**Zero net gyrovector of a localised hopfion: limits and scaling**

**1. The result**

Let m(r) be a smooth unit magnetisation without Bloch points. Define the emergent field b_i = ½ ε_ijk m·(∂_j m × ∂_k m), which has dimension 1/length².

Landau–Lifshitz–Gilbert convention: ∂ₜm = −γ m×B_eff + α m×∂ₜm, with γ > 0. For rigid motion at velocity v and uniform saturation magnetisation Mₛ, Thiele's equation for the force F (minus the energy gradient) is

F = G×v + α𝒟v, G = (Mₛ/γ)∫b dV, 𝒟_ij = (Mₛ/γ)∫∂_i m·∂_j m dV.

*Predict: what does ∇·b = 0 imply for ∫b dV?*

The vectors ∂_x m, ∂_y m and ∂_z m all lie in the plane normal to m, so their triple product vanishes. The terms with second derivatives cancel by antisymmetry. Hence ∇·b = 0 and b_i = ∂_j(x_i b_j), so

∫b_i dV = ∮x_i b·dS.

Let m tend to +z, with transverse part O(r⁻ᵖ) and each derivative gaining a factor 1/r. Then b = O(r⁻²ᵖ⁻²), and the surface term on a sphere of radius R is O(R¹⁻²ᵖ). **For p > ½ it vanishes as R → ∞, so G = 0.**

**2. A hopfion to measure**

Use spherical coordinates (r, θ, φ), ρ = r sin θ, and

m_x + i m_y = 2 sin f sin θ e^(iφ) (cos f − i sin f cos θ),
m_z = 1 − 2 sin²f sin²θ,

where f(r) falls from π to 0. The azimuth of m is φ plus a function of ρ and z, so b_z = −(1/ρ)∂m_z/∂ρ. Since m_z = 1 on the axis, a disc of radius R at height z carries the flux 2π[1 − m_z(R, z)].

*Predict: what happens at p = ½?*

Stacking discs into a sphere gives ∫b_z dV = (16π/3) R sin²f(R). For sin f ≈ (ℓ/r)^½ this tends to 16πℓ/3, not zero. The crossover in tail exponent is therefore at p = ½.

From here on, choose sin f = 2ar/(r² + a²) and cos f = (r² − a²)/(r² + a²), for which p = 1.

**3. Film: two lengths compete**

Treat an Ir/Co/Pt multilayer as a model film |z| < h with perpendicular surroundings. The disc flux is 16πa²R²/(a² + R² + z²)². It vanishes as R → ∞ at every height, so G_z = 0 even if Mₛ varies from layer to layer. Rotational symmetry removes G_x and G_y.

How wide a region must be counted before the cancellation appears? Let g be the integral of b_z over ρ < R, |z| < h. By dimensions, g = a Φ(R/a, h/a). With s² = a² + R², integration over z gives

g = 16πa²R² [h/(s²(s² + h²)) + arctan(h/s)/s³].

*Predict: does g fall faster with R in a thin or a thick film?*

- Thin, h ≪ s: g ≈ (32πa²R²h/s⁴)(1 − 2h²/(3s²)).
- Thick, h ≫ s: g ≈ (8π²a²R²/s³)(1 − 4s³/(3πh³)).

The leading forms meet at h = πs/4. Expanding them in R:

- R ≪ a: thin g ≈ (32πhR²/a²)(1 − 2R²/a²); thick g ≈ (8π²R²/a)(1 − 3R²/(2a²)).
- R ≫ a: thin g ≈ (32πa²h/R²)(1 − 2a²/R²); thick g ≈ (8π²a²/R)(1 − 3a²/(2R²)).

Thin films cancel faster. In both cases the small-R and large-R leading forms meet at R = a.

**4. Damping: the order of limits**

Suppose the flux beyond R is left out, but the full drag is kept. The drag length is d = ∫|∂_x m|² dV. With c = a² + z², the azimuthal average of the integrand is 16a²/(c + ρ²)² − 32a²cρ²/(c + ρ²)⁴. Its integral over a plane is 32πa²/(3c), so

d = (64πa/3) arctan(h/a).

For F along x, Thiele's equation then gives a false deflection of magnitude ϑ = arctan(α_R/α), with α_R = g/d.

- α ≫ α_R: ϑ ≈ α_R/α − (α_R/α)³/3.
- α ≪ α_R: ϑ ≈ π/2 − α/α_R.

*Predict: which limit must come first?*

R → ∞ at fixed α > 0 gives ϑ = 0, the true answer. α → 0 at fixed R gives π/2. For R ≫ a and R ≫ h, the crossover α = α_R lies at

R_α = √[3ah/(2α arctan(h/a))].

**5. Numbers for the model multilayer**

Assumed: a = 10 nm, h = 30 nm, α = 0.1, layer-averaged Mₛ = 600 kA/m and γ = 2μ_B/ħ.

| Counted radius R | g (nm) | (Mₛ/γ)g (kg/s) | False angle ϑ (degrees) |
|---|---|---|---|
| 10 nm | 269 | 9.19 × 10⁻¹³ | 72.7 |
| 200 nm | 7.39 | 2.52 × 10⁻¹⁴ | 5.05 |
| ∞ | 0 | 0 | 0 |

The thick-to-thin crossover lies at R = 36.9 nm. The damping crossover lies at 60.0 nm from the large-R formula and at 53.1 nm from the full g.

The cancellation of the film's flux in section 3 is plotted here as g against the counted radius R, with a = 10 nm and h = 30 nm held fixed. The full g follows the thick-film form at small R, passes through a maximum and approaches the thin-film form well beyond the crossover, where it falls as R⁻².

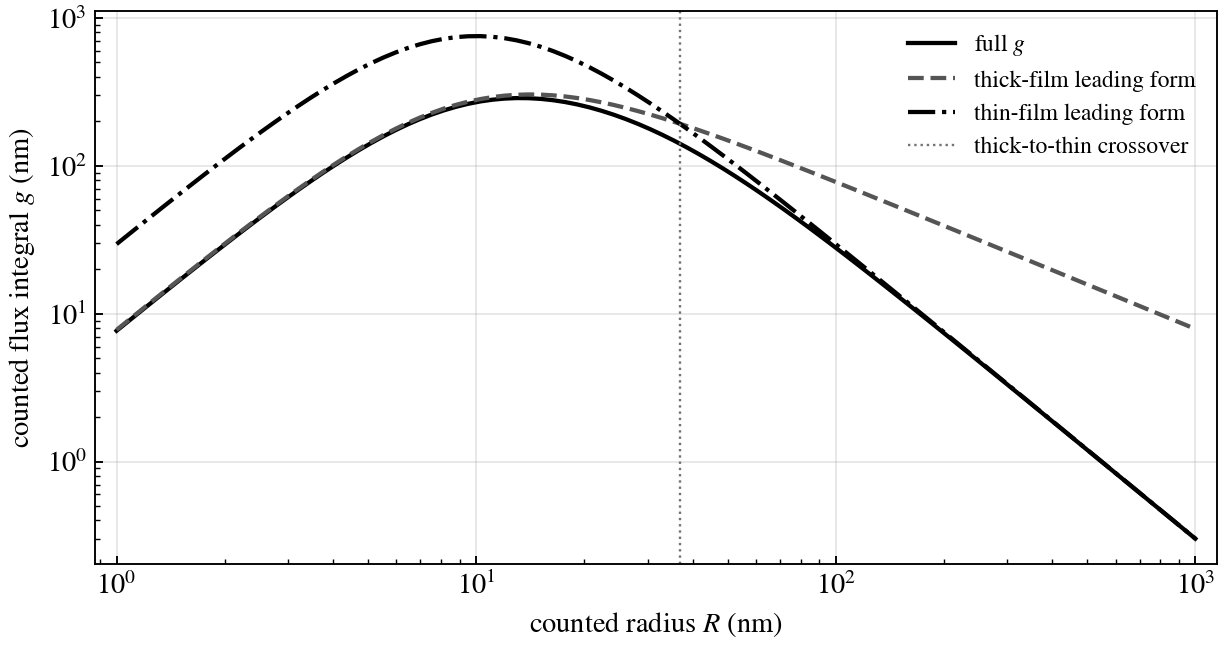

With all the flux counted, G = 0. Rotational symmetry makes the in-plane drag isotropic, so v = F/(α𝒟_xx) for an in-plane force: the rigid hopfion moves along the force, without a skyrmion-type Hall deflection.